**Comments on the Pauli projector in d dimensions**

**1. The statement and its conventions**

The metric is (+,−,−,…), ħ = c = 1, Tr 1 = 4 and σ^{μν} = (i/2)[γ^μ, γ^ν]. A lepton of mass m enters with p₁ and leaves with p₂, both on shell. Write q = p₂ − p₁, P = p₁ + p₂, t = q² and s = 4m² − t. Then P² = s, P·q = 0 and p₁·p₂ = m² − t/2. A slash means contraction with γ. For the vertex

Γ^μ = γ^μ F₁(t) + iσ^{μν}q_ν F₂(t)/(2m)

the claim is

F₂(t) = 2m²/[(d−2) t s] · Tr[ (γ_μ − c P_μ)(p̸₂ + m) Γ^μ (p̸₁ + m) ],
c = [4m² + (d−2)t]/(2ms).

Below, "inside the sandwich" means between (p̸₂ + m) on the left and (p̸₁ + m) on the right. There p̸₂ at the far left and p̸₁ at the far right each become m.

**2. First derivation: Gordon identity and two linear conditions**

*Removing σ.* By definition iσ^{μν}q_ν = −½(γ^μ q̸ − q̸ γ^μ). Inside the sandwich, anticommutation gives

γ^μ q̸ = 2p₂^μ − 2mγ^μ,
q̸ γ^μ = 2mγ^μ − 2p₁^μ.

Hence iσ^{μν}q_ν = 2mγ^μ − P^μ, and

Γ^μ = (F₁ + F₂)γ^μ − F₂ P^μ/(2m).

*The traces.* With γ_μ p̸₂ γ^μ = (2−d)p̸₂ and γ_μγ^μ = d,

Tr[γ_μ(p̸₂+m)γ^μ(p̸₁+m)] = 4(2−d)(m² − t/2) + 4dm² = 2[4m² + (d−2)t],
Tr[P̸(p̸₂+m)(p̸₁+m)] = Tr[(p̸₂+m)P̸(p̸₁+m)] = 4ms,
P² Tr[(p̸₂+m)(p̸₁+m)] = 2s².

*Fixing the projector.* Try A(γ_μ − cP_μ). It must send γ^μ to 0:

2[4m² + (d−2)t] − 4ms c = 0,

which gives the stated c. It must send P^μ to −2m, so that −F₂P^μ/(2m) yields F₂:

A(4ms − 2s²c) = −A(d−2)ts/m = −2m.

Therefore A = 2m²/[(d−2)ts], which completes the proof.

*A spare structure.* A term q^μF₃ in Γ^μ also drops out, because P·q = 0 and Tr[q̸(p̸₂+m)(p̸₁+m)] = 4m q·P = 0.

**3. Second derivation: splitting the index space**

Take t ≠ 0 and s ≠ 0, and split the metric:

g^{μν} = P^μP^ν/s + q^μq^ν/t + g⊥^{μν}.

The transverse part has trace d−2, and γ⊥^μ anticommutes with p̸₁ and p̸₂.

*Transverse part.* Here iσ^{μν}q_ν becomes −γ⊥^μ q̸. Inside the sandwich γ⊥^μ p̸₂ = −p̸₂γ⊥^μ = −mγ⊥^μ and γ⊥^μ p̸₁ = mγ⊥^μ, so −γ⊥^μ q̸ = 2mγ⊥^μ. The form factors enter as G_M = F₁ + F₂, and

T⊥ = Tr[γ⊥_μ(p̸₂+m)Γ^μ(p̸₁+m)] = (d−2)G_M Tr[(m−p̸₂)(p̸₁+m)] = 2(d−2)t G_M.

*Part along P.* Since P·q = 0, iσ^{μν}P_μq_ν = −P̸q̸. With p₁·P = p₂·P = s/2, q·p₁ = −t/2 and q·p₂ = t/2,

Tr[(p̸₂+m)(−P̸q̸)(p̸₁+m)] = −Tr[p̸₂P̸q̸p̸₁] = 2st.

Thus

T_P = Tr[(p̸₂+m)P_μΓ^μ(p̸₁+m)] = 4ms G_E, with G_E = F₁ + tF₂/(4m²).

*Part along q.* The σ term vanishes by antisymmetry, and q̸ inside the sandwich is m − m = 0.

*Assembly.* Since G_M − G_E = sF₂/(4m²),

F₂ = (4m²/s){T⊥/[2(d−2)t] − T_P/(4ms)}.

Let T_γ be the trace with the full γ_μ. Its part along P contains (p̸₁+m)P̸(p̸₂+m) = 2m(p̸₁+m)(p̸₂+m), so T⊥ = T_γ − (2m/s)T_P. Substitution gives

F₂ = 2m²/[(d−2)ts] · {T_γ − [2m/s + (d−2)t/(2ms)]T_P}.

The square bracket equals c, so the projector is recovered.

**4. Why q cannot be set to zero first**

The trace equals (d−2)ts F₂/(2m²), which vanishes linearly in t. Setting q = 0 in it leaves 0/0. The division has to be done at t ≠ 0, or with the trace expanded through order t, before t → 0 is taken. If F₂ is regular at t = 0 and the charge is normalised by F₁(0) = 1, then g = 2[F₁(0) + F₂(0)] and a = (g−2)/2 = F₂(0).

**5. Why d must stay d inside the projector**

Suppose the traces are taken in d dimensions but d = 4 is put into A and c. The first trace in comment 2 then no longer cancels, and the output is

F₂ + [2m²(d−4)/s](F₁ + F₂).

At t = 0 and d = 4 − 2ε the unwanted term is −ε(F₁ + F₂). A pole r/ε in F₁ + F₂ turns it into a finite error −r.

**6. One-loop F₂(0) with its ε dependence**

Take Feynman gauge, coupling e²μ^{2ε}, α = e²/(4π), |ε| < ½, photon momentum k and lepton lines p₁ + k and p₂ + k. The loop vertex is

−ie²μ^{2ε} ∫ d^dk/(2π)^d · γ^ν(p̸₂+k̸+m)γ^μ(p̸₁+k̸+m)γ_ν / [k²(k²+2k·p₁)(k²+2k·p₂)].

*Denominator.* Feynman parameters x, y ≥ 0 with w = x + y ≤ 1 and the shift k = l − xp₁ − yp₂ give 2∫dx dy (l² − Δ)⁻³, with Δ = w²m² − xyt.

*Numerator.* Terms linear in l integrate to zero, and quadratic ones are proportional to γ^μ, which the projector removes. What remains has a = (1−y)p₂ − xp₁ and b = (1−x)p₁ − yp₂ in place of the line momenta:

−2b̸γ^μa̸ + (4−d)a̸γ^μb̸ + 4m(a+b)^μ − (4−d)m(a̸γ^μ + γ^μb̸) − (d−2)m²γ^μ.

Let ≃ mean equality inside the sandwich up to multiples of γ^μ and q^μ. Then p₁^μ ≃ p₂^μ ≃ P^μ/2, and

p̸₁γ^μ ≃ γ^μp̸₂ ≃ P^μ,
p̸₁γ^μp̸₁ ≃ p̸₂γ^μp̸₂ ≃ mP^μ,
p̸₁γ^μp̸₂ ≃ 2mP^μ,
p̸₂γ^μ ≃ γ^μp̸₁ ≃ p̸₂γ^μp̸₁ ≃ 0.

It follows that

b̸γ^μa̸ ≃ m(1−w)(2−w)P^μ,
a̸γ^μb̸ ≃ −mw(1−w)P^μ,
(a+b)^μ ≃ (1−w)P^μ,
a̸γ^μ + γ^μb̸ ≃ −wP^μ.

The numerator is therefore ≃ m[2w(1−w) + (4−d)w²]P^μ, and the projector multiplies its coefficient by −2m.

*Integration.* Wick rotation gives

∫d^dl/(2π)^d (l²−Δ)⁻³ = −iΓ(1+ε)Δ^{−1−ε}/[2(4π)^{d/2}].

Let t → 0 from below. There Δ ≥ w²m², which bounds the integrand by an integrable function, so the limit may be taken under the integral. Since ∫dx dy becomes ∫w dw,

F₂(0) = (α/2π)Γ(1+ε)(4πμ²/m²)^ε ∫₀¹dw w^{−1−2ε}[2w(1−w) + 2εw²]
= (α/2π)Γ(1+ε)(4πμ²/m²)^ε (1+2ε)/(1−2ε).

**7. The order-ε term and the two-loop counterterm**

Set μ² = μ̄²e^{γ_E}/(4π), with γ_E Euler's constant. Then e^{γ_Eε}Γ(1+ε) = 1 + O(ε²), and

F₂(0) = (α/2π){1 + ε[4 + ln(μ̄²/m²)]} + O(ε²).

For 1/α = 137.036 and μ̄ = m, the order-ε⁰ term is 0.001161 and the coefficient of ε is 2α/π = 0.004646. The coefficient depends on the scale: it vanishes at μ̄ = e⁻²m = 0.135 m.

How well does the expansion through order ε follow the full one-loop F₂(0) away from ε = 0? The plot shows both against ε at μ̄ = m, in units of α/2π, together with the full result at μ̄ = e⁻²m. At μ̄ = m the straight line is tangent to the full curve at ε = 0 and falls below it on both sides, while at μ̄ = e⁻²m the full curve is level at ε = 0.

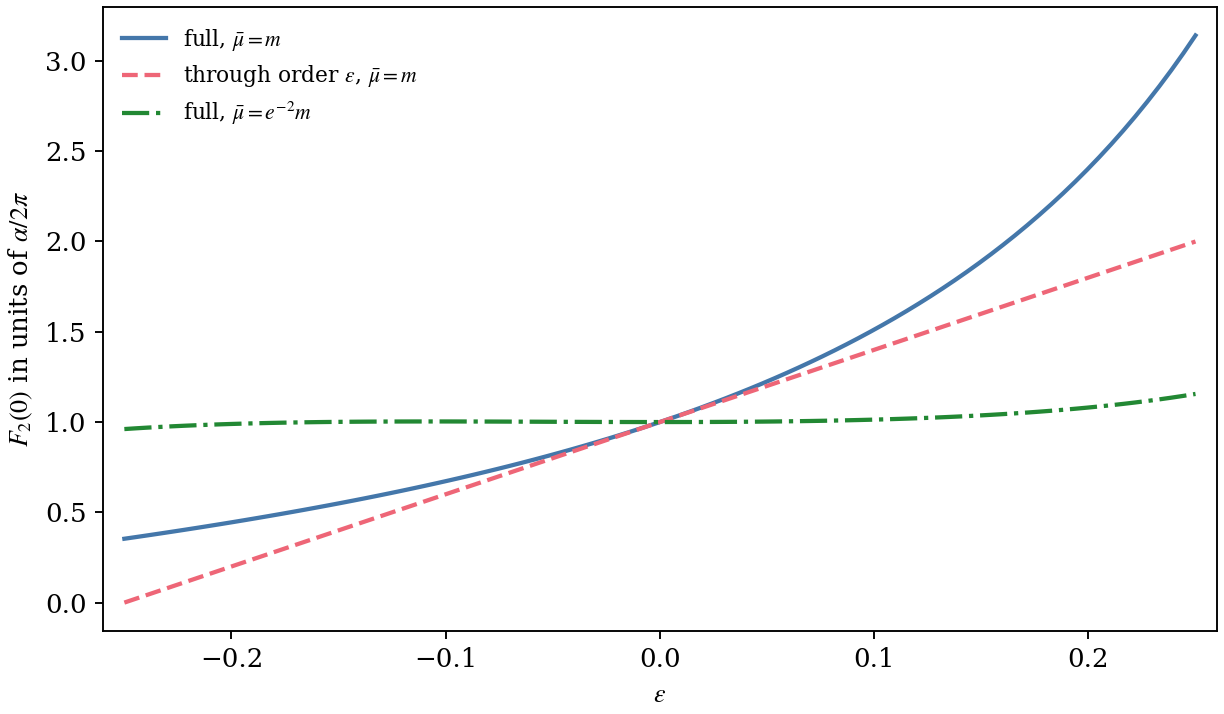

Now let a counterterm multiply the one-loop result by (α/π)C/ε, with C constant. At μ̄ = m the product is

(α/π)²[C/(2ε) + 2C + O(ε)].

The finite part 2C comes entirely from the order-ε term.

**8. What each route assumes**

Both routes assume on-shell momenta, m ≠ 0, the d-dimensional Clifford algebra, a cyclic trace with Tr 1 = 4, and the stated form of Γ^μ. Both divide by (d−2)ts, so they hold for d ≠ 2, t ≠ 0 and t ≠ 4m². The point t = 0 is reached as a limit, for F₂ regular there.

The first route also assumes a projector built from γ_μ and P_μ; solving its two conditions shows that one exists. Its Gordon identity and its traces hold at t = 0 too, and t ≠ 0 enters at the final division.

The second route assumes no form for the projector. It needs t ≠ 0 and s ≠ 0 from its first line, where the metric is split, and a transverse space whose metric has trace d−2.